# Appendix A. Steady flux of an ammonia-derived nitridant to the Si–SiO₂ interface

A nitriding species that enters a silicon dioxide film from an ammonia ambient can be bound in the oxide, or it can cross the film and react at the silicon. This appendix derives the steady flux that reaches the silicon, its share of the flux entering the film, and the time lag with which the interfacial nitrogen dose follows the steady rate.

## A.1 Premises and conventions

The coordinate $x$ is normal to the film. It runs from the gas–oxide surface at $x=0$ to the Si–SiO₂ interface at $x=L$, and a flux is counted positive toward the silicon. The model consists of six premises.

1. **Geometry.** The oxide is planar and laterally uniform. Its thickness $L$ is fixed, and its temperature is uniform and constant during the treatment.
2. **Transport.** Nitrogen is carried by a single neutral mobile species derived from ammonia, called the nitridant, with one nitrogen atom per molecule. Its number density $c(x,t)$ and flux $j(x,t)$ obey Fick's law, $j=-D\,\partial c/\partial x$, with diffusivity $D$.
3. **Bulk capture.** The oxide network binds the nitridant irreversibly at the rate $\kappa c$ per unit volume, where $\kappa$ is a first-order rate constant. Bound nitrogen is immobile and is not counted in $c$.
4. **Surface.** From $t=0$ onward the ambient holds the mobile density just inside the oxide surface at $C_s$. Before that time the film contains no nitridant.
5. **Interface.** The nitridant is consumed irreversibly at the interface at the rate $k\,c(L,t)$ per unit area, where the rate constant $k$ has the dimension of a velocity. Each event binds one nitrogen atom. Mobile nitridant neither accumulates in the interface plane nor passes into the silicon.
6. **Constant coefficients.** The quantities $D$, $\kappa$, $k$ and $C_s$ are positive constants. In particular, they are unaffected by the nitrogen already bound and by other reaction products.

These premises define the range of validity of all the results below.

## A.2 The balance equation

Consider a slice of unit area between $x$ and $x+\delta x$. Its content of mobile nitridant changes by inflow, outflow and capture:

$$
\frac{\partial}{\partial t}\int_x^{x+\delta x}c\,dx' = j(x,t)-j(x+\delta x,t)-\kappa\int_x^{x+\delta x}c\,dx' .
$$

Dividing by $\delta x$ and letting $\delta x\to0$ gives $\partial c/\partial t=-\partial j/\partial x-\kappa c$. Fick's law with constant $D$ turns this into

$$
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\kappa c ,\qquad 0<x<L . \tag{A1}
$$

Premise 4 fixes the density at the surface. By premise 5, the diffusive flux arriving at the interface equals the rate of reaction there. The boundary conditions are therefore

$$
c(0,t)=C_s,\qquad -D\left.\frac{\partial c}{\partial x}\right|_{x=L}=k\,c(L,t), \tag{A2}
$$

and the initial condition is $c(x,0)=0$.

The rate constant $\kappa$ and the diffusivity define the capture length $\ell$, which in turn defines two dimensionless groups:

$$
\ell=\sqrt{\frac{D}{\kappa}},\qquad u=\frac{L}{\ell},\qquad \beta=\frac{k\ell}{D}. \tag{A3}
$$

Here $u$ is the thickness in units of the capture length, and $\beta$ is the ratio of the interface reaction velocity $k$ to the diffusion velocity $D/\ell$.

## A.3 Steady profile and interface flux

Let $C(x)$ denote a time-independent solution, and let a prime denote $d/dx$. Equations (A1) and (A2) reduce to

$$
DC''-\kappa C=0,\qquad C(0)=C_s,\qquad -DC'(L)=kC(L). \tag{A4}
$$

The differential equation is $C''=C/\ell^2$. It is linear and of second order, so its general solution is a combination of two independent solutions, which we take to be hyperbolic functions of the distance from the interface:

$$
C(x)=A\cosh\frac{L-x}{\ell}+B\sinh\frac{L-x}{\ell}.
$$

Differentiation brings down a factor $-1/\ell$, so the steady flux $J(x)=-DC'(x)$ is

$$
J(x)=\frac{D}{\ell}\left[A\sinh\frac{L-x}{\ell}+B\cosh\frac{L-x}{\ell}\right]. \tag{A5}
$$

At the interface the hyperbolic sine vanishes and the hyperbolic cosine equals 1. Hence $C(L)=A$ and $J(L)=DB/\ell$. The interface condition becomes $DB/\ell=kA$, that is, $B=\beta A$. The surface condition then reads $A(\cosh u+\beta\sinh u)=C_s$, so that

$$
A=\frac{C_s}{\Delta},\qquad \Delta\equiv\cosh u+\beta\sinh u . \tag{A6}
$$

Since $u$ and $\beta$ are positive, $\Delta>1$ and the division is allowed. The steady profile is

$$
C(x)=\frac{C_s}{\Delta}\left[\cosh\frac{L-x}{\ell}+\beta\sinh\frac{L-x}{\ell}\right]. \tag{A7}
$$

Both $A$ and $B$ are positive. The density and the flux are thus positive throughout the film, and $C$ falls monotonically from $C_s$ to $C_s/\Delta$.

The steady interface flux is $J_i=J(L)=kC(L)=kA$. Restoring the original parameters gives the central result:

$$
\boxed{\,J_i=\frac{k\,C_s}{\cosh(L/\ell)+\dfrac{k\ell}{D}\,\sinh(L/\ell)}\,} \tag{A8}
$$

By premises 2 and 5, $J_i$ is also the number of nitrogen atoms bound at the interface per unit area and time.

The solution is unique. The difference $v$ of two solutions of (A4) satisfies $Dv''-\kappa v=0$, with $v(0)=0$ and $-Dv'(L)=kv(L)$. Multiplying the equation by $v$, integrating by parts and inserting the two boundary conditions gives

$$
D\int_0^L v'^{\,2}\,dx+\kappa\int_0^L v^2\,dx+k\,v(L)^2=0 . \tag{A9}
$$

No term can be negative, so each vanishes, and $v=0$.

## A.4 Division of the entering flux

The flux entering the oxide follows from (A5) at $x=0$:

$$
J_s=\frac{DC_s}{\ell}\,\frac{\sinh u+\beta\cosh u}{\Delta}. \tag{A10}
$$

The rate of capture in the whole film, per unit area, is the integral of $\kappa C$. Integrating (A7) and using $\kappa\ell=D/\ell$ gives

$$
J_b=\kappa\int_0^L C\,dx=\frac{DC_s}{\ell}\,\frac{\sinh u+\beta(\cosh u-1)}{\Delta}. \tag{A11}
$$

Subtraction yields $J_s-J_b=DC_s\beta/(\ell\Delta)=kC_s/\Delta=J_i$. The nitrogen entering the film is therefore fully accounted for by bulk capture and interface reaction. The fraction that reaches the interface is

$$
\eta=\frac{J_i}{J_s}=\frac{1}{\cosh u+\beta^{-1}\sinh u}. \tag{A12}
$$

This fraction is independent of $C_s$. It increases with $\beta$ and tends to $1/\cosh u$ as $\beta\to\infty$, so bulk capture sets a ceiling on it however fast the interface reacts.

## A.5 Dependence on the parameters

**Two resistances in series.** Inverting (A8) and writing $\ell=L/u$ gives

$$
\frac{C_s}{J_i}=\frac{1}{k}\cosh u+\frac{L}{D}\,\frac{\sinh u}{u}. \tag{A13}
$$

The right side is the sum of a reaction resistance $1/k$ and a diffusion resistance $L/D$, each multiplied by a factor due to capture. The power series of $\cosh u$ and $\sinh u/u$ begin with 1 and have positive coefficients, so both factors exceed 1 and increase with $u$. It follows that $J_i$ decreases when $\kappa$ or $L$ increases, the other coefficients being fixed.

**Vanishing capture.** As $\kappa\to0$, $u\to0$ and both factors tend to 1. The flux tends to

$$
J_i^{(0)}=\frac{C_s}{1/k+L/D}, \tag{A14}
$$

which by (A13) is an upper bound on $J_i$ for every positive $\kappa$.

**Reaction control and transport control.** The ratio of the second term of (A13) to the first is $\beta\tanh u$. For $\beta\tanh u\ll1$ the first term dominates, and $J_i\simeq kC_s/\cosh u$ is proportional to $k$. For $\beta\tanh u\gg1$ the second dominates, and $J_i\simeq DC_s/(\ell\sinh u)$ is independent of $k$. Logarithmic differentiation of (A8) gives the passage between these limits:

$$
\frac{\partial\ln J_i}{\partial\ln k}=\frac{1}{1+\beta\tanh u}. \tag{A15}
$$

**Thick films.** Writing the hyperbolic functions as exponentials gives $\Delta=\tfrac12(1+\beta)e^{u}\,(1+re^{-2u})$, where $r=(1-\beta)/(1+\beta)$. Therefore

$$
J_i=\frac{J_i^{(\infty)}}{1+re^{-2u}},\qquad J_i^{(\infty)}=\frac{2kC_s}{1+\beta}\,e^{-L/\ell}. \tag{A16}
$$

The ratio $J_i^{(\infty)}/J_i$ differs from 1 by $re^{-2u}$. Because $|r|<1$, this difference is smaller in magnitude than $e^{-2u}$. For $L\gg\ell$ the interface flux thus decays exponentially with thickness, with decay length $\ell$, whereas the capture-free flux (A14) falls as $1/L$ at large $L$.

## A.6 Approach to the steady state and the interfacial dose

To apply (A8) to a treatment of finite duration, define the deficit $w(x,t)=C(x)-c(x,t)$. Subtracting the equations for $c$ from those for $C$ gives

$$
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial x^2}-\kappa w,\qquad w(0,t)=0,\qquad -D\left.\frac{\partial w}{\partial x}\right|_{x=L}=k\,w(L,t), \tag{A17}
$$

with $w(x,0)=C(x)$.

Separation of variables leads to a regular Sturm–Liouville problem. Its eigenfunctions must vanish at $x=0$. A linear function or a hyperbolic sine cannot meet the interface condition, because its value and slope at $x=L$ have the same sign. The eigenfunctions are therefore $\sin(\theta_nx/L)$. With $kL/D=\beta u$, the interface condition requires

$$
\theta_n\cot\theta_n=-\beta u . \tag{A18}
$$

For positive $\theta$, the function $\theta\cot\theta$ is negative on the intervals $(n-\tfrac12)\pi<\theta<n\pi$, with $n=1,2,\dots$, and falls monotonically from 0 to $-\infty$ on each. Each interval thus contains one root. The eigenfunctions form a complete set, so

$$
w(x,t)=\sum_{n=1}^{\infty}a_n\sin\frac{\theta_nx}{L}\,e^{-t/\tau_n},\qquad \frac{1}{\tau_n}=\kappa+\frac{D\theta_n^2}{L^2}, \tag{A19}
$$

where the $a_n$ are the expansion coefficients of $C(x)$. Every $\tau_n$ is positive, and $\tau_1$ is the longest. The density consequently relaxes to the steady profile (A7), and the interface flux to (A8).

The nitrogen dose bound at the interface per unit area up to time $t$ is

$$
Q(t)=k\int_0^t c(L,t')\,dt'=J_i\,t-k\int_0^t w(L,t')\,dt' . \tag{A20}
$$

The initial deficit is positive, and $k$ and $\kappa$ are positive. The maximum principle for the parabolic problem (A17) then gives $w\ge0$ at all later times. The last integral in (A20) accordingly grows from zero toward $W(L)$, where $W(x)=\int_0^\infty w(x,t)\,dt$.

To find $W$, integrate (A17) over all time. The left side gives $w(x,\infty)-w(x,0)=-C(x)$, so

$$
DW''-\kappa W=-C,\qquad W(0)=0,\qquad -DW'(L)=kW(L). \tag{A21}
$$

Differentiating (A4) with respect to $\kappa$, at fixed $D$, $k$, $L$ and $C_s$, shows that $-\partial C/\partial\kappa$ satisfies the same equation and the same boundary conditions. The difference between the two functions obeys (A9) and hence vanishes. Thus $W=-\partial C/\partial\kappa$ and $kW(L)=-\partial J_i/\partial\kappa$.

Define the time lag as $t_{\rm lag}=kW(L)/J_i$. Since $J_i=kC_s/\Delta$, it equals $\partial\ln\Delta/\partial\kappa$. From (A3), $\partial u/\partial\kappa=u/(2\kappa)$ and $\partial\beta/\partial\kappa=-\beta/(2\kappa)$, and the chain rule gives

$$
t_{\rm lag}=\frac{u\sinh u+\beta\,(u\cosh u-\sinh u)}{2\kappa\,\Delta}. \tag{A22}
$$

Equation (A20) now confines the dose between two bounds:

$$
J_i\,(t-t_{\rm lag})\le Q(t)\le J_i\,t . \tag{A23}
$$

The dose approaches the lower bound as $t\to\infty$. At any time, it falls short of the steady estimate $J_it$ by at most the fraction $t_{\rm lag}/t$ of that estimate.

## A.7 Numerical illustration: rapid thermal nitridation of a 10 nm oxide

An oxide of thickness $L$ = 10 nm on silicon is exposed to ammonia for $t$ = 60 s at a constant process temperature. The four coefficients at that temperature are assumed parameters of a model oxide, and the results that follow are those of this model:

- diffusivity $D$ = 5 × 10⁻¹³ cm² s⁻¹;
- bulk capture rate constant $\kappa$ = 2 s⁻¹;
- interface rate constant $k$ = 3 × 10⁻⁶ cm s⁻¹;
- surface density of mobile nitridant $C_s$ = 10¹⁹ cm⁻³.

Equation (A3) gives $\ell$ = 5 nm, $u$ = 2 and $\beta$ = 3. The denominator (A6) is $\Delta$ = 14.6, so the mobile density at the interface is $C_s/\Delta$ = 6.83 × 10¹⁷ cm⁻³. The steady fluxes are listed below.

| Quantity | Equation | Value (cm⁻² s⁻¹) |
|---|---|---|
| Flux entering the oxide, $J_s$ | (A10) | 1.02 × 10¹³ |
| Capture in the film, $J_b$ | (A11) | 8.14 × 10¹² |
| Flux reaching the interface, $J_i$ | (A8) | 2.05 × 10¹² |
| Interface flux without capture, $J_i^{(0)}$ | (A14) | 4.29 × 10¹² |
| Thick-film form, $J_i^{(\infty)}$ | (A16) | 2.03 × 10¹² |

Of the nitrogen entering the film, $\eta$ = 20.1 % reaches the interface, against a ceiling of 26.6 % for an infinitely fast interface reaction. Bulk capture reduces the interface flux to 47.8 % of its capture-free value. The thick-film form lies 0.92 % below the full result.

At what thickness does bulk capture begin to cut off the supply to the interface? The plot shows $J_i$ and its two limiting forms against $L$, with $D$, $\kappa$, $k$ and $C_s$ held at the values above. The full result stays close to the capture-free bound $J_i^{(0)}$ in films much thinner than $\ell$ = 5 nm, leaves it around $L=\ell$, and then joins the exponential decay of $J_i^{(\infty)}$.

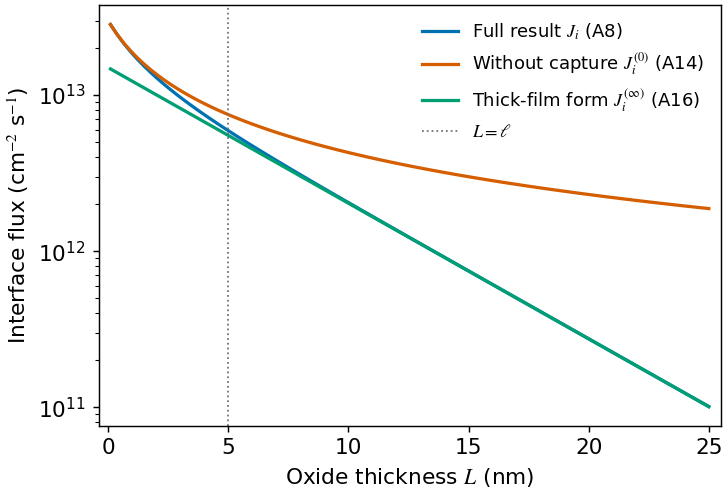

The ratio $\beta\tanh u$ is 2.89, so the transport term of (A13) is the larger of the two resistances. By (A15), the logarithmic sensitivity of the flux to $k$ is 0.257.

The first root of (A18) is $\theta_1$ = 2.72, which gives a longest relaxation time $\tau_1$ = 0.176 s. The time lag (A22) is 0.323 s, so the steady estimate of the dose is too high by at most 0.54 % of its value. By (A23), the nitrogen dose bound at the Si–SiO₂ interface after 60 s lies between 1.223 × 10¹⁴ cm⁻² and 1.229 × 10¹⁴ cm⁻².